Forward Range and Backscatter Ratio from Edge Biases of Mask Lines

1. Problem and data

A mask pattern of long parallel lines is written on a quartz substrate with a 50 kV electron beam. The pitch is p = 400 nm. Each line has a target width w, and the target density is ρ = w/p. Two series of measurements are given. Their values are made for this exercise and rounded as data are. The task is to infer the forward-scattering range α and the backscatter ratio η, with their standard errors.

Series A: dose to size. The lines are written at their target width, without bias, and the dose is adjusted until the printed edges fall on target. Doses are in units of a fixed nominal dose.

Density ρ | Dose to size
ρ₁ = 0.3 | D₁ = 1.178
ρ₂ = 0.7 | D₂ = 0.868

Each dose has an independent relative standard error of 0.5 %.

Series B: edge bias. The dose is held at the value that sizes unbiased lines of density ρ₀ = 0.5. At each density the written edges are shifted until the printed edges fall on target. The bias b is the shift of each edge, counted positive when the edge is pulled into the line. A positive b therefore makes the written line narrower by 2b.

Target density ρ | Required bias b (nm)
0.3 | -5.3
0.4 | -2.9
0.5 | 0.2
0.6 | 2.6
0.7 | 5.7

Each bias has an independent standard error σ_b = 0.2 nm.

2. Model and conventions

The energy deposited around a point exposure is described by two Gaussians:

f(r) = [exp(−r²/α²)/(πα²) + η exp(−r²/β²)/(πβ²)]/(1 + η)

The lengths α and β are 1/e radii, and η is the ratio of backscattered to forward-scattered energy. The integral of f over the plane is 1. The printed edge lies where the deposited energy reaches a fixed threshold.

Four premises simplify the geometry:

• The line field extends over many β in every direction around the measured edges.
• The pitch is much smaller than β.
• Lines and spaces are wider than a few α.
• The bias is small compared with α, so that first order in b/α suffices.

Sections 8 and 9 test the last two premises with the inferred parameters.

3. Energy at the target edge

Put the target edge at x = 0, with the line on the side x > 0. The written edge is then at x = b. Integrating the forward Gaussian along the line leaves exp(−x²/α²)/(√π α). With the other edges many α away, the forward contribution at the target edge is

∫ from b to ∞ of exp(−x²/α²)/(√π α) dx = ½ erfc(b/α)

For b = 0 this is ½, whatever the value of α.

For the backscattered part, expand the written pattern in a Fourier series. Convolution with the wide Gaussian multiplies the nth harmonic by exp(−π²n²β²/p²). At β = p the factor for n = 1 is already 5.2 × 10⁻⁵, and it falls further as β/p grows. What remains for p ≪ β is the mean density of the written pattern.

This mean density is not the target density. A bias b on both edges changes it to

ρ_w = (w − 2b)/p = ρ − 2b/p

At relative dose D, the energy at the target edge is therefore proportional to

D [½ erfc(b/α) + η(ρ − 2b/p)]

The common factor 1/(1 + η) has been absorbed into the threshold.

4. The self-consistent bias

The fixed dose of series B puts the edge of an unbiased line of density ρ₀ on target. Its bracket equals ½ + ηρ₀. At any other density the biased line must give the same energy at its target edge:

½ erfc(b/α) + η(ρ − 2b/p) = ½ + ηρ₀

With erfc(u) = 1 − erf(u), this becomes the edge equation

½ erf(b/α) + 2ηb/p = η(ρ − ρ₀)

To first order, ½ erf(b/α) = b/(√π α). Hence

b [1/(√π α) + 2η/p] = η(ρ − ρ₀)

Multiply by √π α and define the length s = √π α η. The result is

b = s(ρ − ρ₀)/(1 + 2s/p)

The numerator is the bias obtained when the backscattered energy is held at its value for the target density. The denominator accounts for the change in backscatter that the bias itself causes. Pulling the edges in lowers the written density, which lowers the background and reduces the bias still needed.

The written density follows by substitution:

ρ_w − ρ₀ = (ρ − ρ₀)/(1 + 2s/p)

Shape correction thus brings the written density closer to ρ₀.

5. What each series determines

The formula for b contains α and η through their product. In this first-order model, series B alone can therefore determine s but cannot separate the two parameters. Measuring the bias at another pitch does not help, because the formula at that pitch contains the same s.

Series A supplies the missing information. With b = 0 the forward term is ½, so the dose to size obeys

D(½ + ηρ) = constant

This relation contains η without α. The inference therefore has two steps: η from series A, then α from s and η.

The relation also fixes the dose for series B. The inverse dose is linear in ρ, and ρ₀ lies midway between ρ₁ and ρ₂. The required dose is thus the harmonic mean

D₀ = 2D₁D₂/(D₁ + D₂) = 0.9995

Series B was written at this dose. Since D₀ is computed from series A, its error could link the two series, so its effect has to be examined. Let the actual dose be (1 + δ) times the correct one. The first-order edge condition becomes

(1 + δ)(½ + ηρ − Gb) = ½ + ηρ₀, with G = 1/(√π α) + 2η/p

Solving for b gives

b = [η(ρ − ρ₀) + (½ + ηρ₀)δ/(1 + δ)]/G

The second term is the same at every density. A dose error shifts all biases together and leaves the slope of b against ρ unchanged. The slope can therefore be used as a quantity independent of the errors in series A, provided that the fit has a free intercept.

6. Inferring η and α

Step 1: η from the doses. The ratio is

Q = D₁/D₂ = (½ + ηρ₂)/(½ + ηρ₁) = 1.357

Multiplying out and collecting η gives

η = (Q − 1)/[2(ρ₂ − Qρ₁)] = 0.610

Step 2: slope of the biases. Fit b = c + k(ρ − ρ₀) by least squares with equal weights. The five densities lie symmetrically about ρ₀, so the sum of ρ − ρ₀ vanishes and the two normal equations separate:

k = Σ(ρᵢ − ρ₀)bᵢ / Σ(ρᵢ − ρ₀)² = 27.5 nm

c = Σbᵢ/5 = 0.060 nm

The standard error of c from the bias readings is σ_b/√5 = 0.089 nm. The intercept is smaller than this, so the data show no significant dose offset. The sum of squared residuals divided by σ_b² is 3.7. For a correct linear model with these standard errors its expectation is 3, the number of readings minus the two fitted parameters.

Step 3: from slope to s. The bias formula gives k = s/(1 + 2s/p). Inversion yields

s = k/(1 − 2k/p) = 31.9 nm

A positive finite s requires 0 < k < p/2. The data satisfy this, with 2k/p = 0.138. The upper bound has a direct meaning: at k = p/2 the written density would equal ρ₀ for every target density.

Step 4: separation of α. From s = √π α η,

α = s/(√π η) = 29.5 nm

Omitting the feedback would identify k with s and give k/(√π η) = 25.4 nm. This is smaller than the self-consistent result by the factor 1 − 2k/p.

7. How errors in the data carry through

The errors are treated as independent and small enough for linear propagation.

Error of η. The ratio Q combines two doses with equal relative errors, so its relative standard error is √2 times that of one dose: σ_Q/Q = 0.71 %. Differentiating the expression for η gives

dη/dQ = (ρ₂ − ρ₁)/[2(ρ₂ − Qρ₁)²]

With A₁ = ½ + ηρ₁ and A₂ = ½ + ηρ₂, we have Q = A₂/A₁ and ρ₂ − Qρ₁ = (ρ₂ − ρ₁)/(2A₁). Therefore

σ_η = [2A₁A₂/(ρ₂ − ρ₁)] σ_Q/Q = 0.022

The separation of the two densities stands in the denominator. At given A₁ and A₂, a small separation makes η sensitive to dose errors.

Error of the slope. The least-squares formula is linear in the biases, so

σ_k = σ_b/√[Σ(ρᵢ − ρ₀)²] = 0.63 nm

Error of s. Differentiation gives ds/dk = 1/(1 − 2k/p)². Hence

σ_s = σ_k/(1 − 2k/p)² = 0.85 nm

In relative terms,

σ_s/s = (σ_k/k)/(1 − 2k/p) = (1 + 2s/p) σ_k/k

The feedback that reduces the bias also amplifies the relative error of the inference. Here the amplification factor is 1.16. It grows as the pitch shrinks at fixed s.

Error of α. Since α is proportional to s/η, and s and η come from independent errors,

(σ_α/α)² = (σ_s/s)² + (σ_η/η)²

The two relative errors are 2.7 % from s and 3.7 % from η. They combine to 4.5 %, or σ_α = 1.3 nm. The dose series contributes more to the error of α than the bias series does. Halving the dose errors would therefore improve α more than halving the bias errors.

The inferred parameters are

α = 29.5 ± 1.3 nm
η = 0.610 ± 0.022

They belong to the model and to this constructed data set; they are not material constants of quartz.

The feedback correction exceeds the statistical uncertainty. The value of α found without feedback lies 3.0 standard errors below the self-consistent value.

The forward-scattering range α = s/(√π η) is plotted against the backscatter ratio η at the pitch p = 400 nm, for s and s ± σ_s from series B; the vertical lines mark η and η ± σ_η from series A. Series B alone allows every point on its falling curve, and the value of η from series A selects α = 29.5 nm. The curve without feedback, which has k in place of s, lies below the other three throughout.

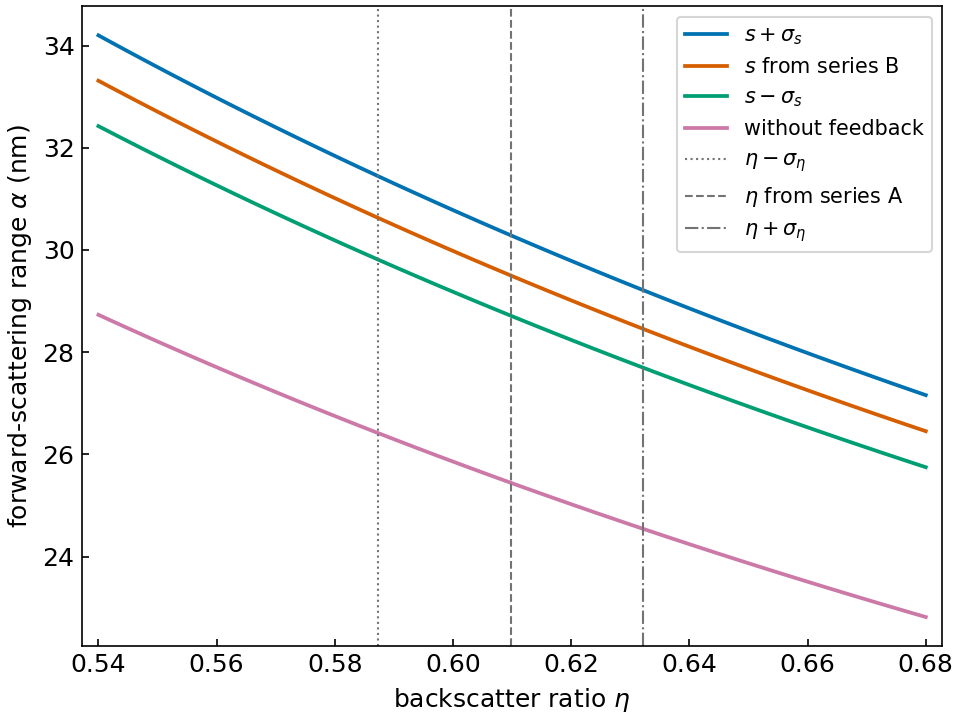

8. Test of the first-order step

The next term of the error function gives

½ erf(u) = (u/√π)(1 − u²/3 + …), with u = b/α

For a fixed bias, fixed η and fixed density, the edge equation prescribes the value of ½ erf(b/α). Keeping the cubic term therefore lowers the inferred α by the relative amount u²/3. The shift is largest where |b| is largest, at the outer densities.

On the fitted slope, without the intercept, the bias at ρ₂ is 5.50 nm, which gives u = 0.186. The estimate u²/3 amounts to 1.2 %. Solving the edge equation at this point with the complete error function gives α = 29.2 nm. The difference from the first-order value is smaller than σ_α. It is a systematic shift with a known sign, so repeating the measurements does not average it away.

9. Test of the line-width premise

The forward term in Section 3 omitted the far edge of the same line and the near edge of the neighbouring line. In both series these edges are at least 120 nm from the target edge. With the inferred α, each omitted contribution is at most

½ erfc(ρ₁p/α) = 4.4 × 10⁻⁹

For unbiased lines, the smallest nonzero difference in background between the densities of series B is η times a density step of 0.1, which equals 0.061. The omitted terms are less than one millionth of this difference.

10. Using the result at another pitch

Suppose the same process is to write lines of pitch p′ = 800 nm at the same fixed dose. The bias per unit density difference is

k′ = s/(1 + 2s/p′) = 29.5 nm

Its standard error is

σ_k′ = σ_s/(1 + 2s/p′)² = 0.73 nm

This calculation uses s directly, for a good reason. The errors of α and η are correlated, because an η that is too large produces an α that is too small. To first order their covariance is −(α/η)σ_η², and their correlation coefficient is

−(σ_η/η)/(σ_α/α) = −0.81

If α and η were combined as though their errors were independent, the relative error of s would come out as 5.8 % instead of 2.7 %. The product is known better than either the separate errors or their uncorrelated combination suggest. The bias at another pitch and its standard error therefore follow from s and σ_s, or from α and η with their standard errors and covariance.

For a target density ρ at the new pitch, the bias is b = k′(ρ − ρ₀), under the premises of Section 2. At ρ = 0.7 each edge is pulled in by 5.91 nm.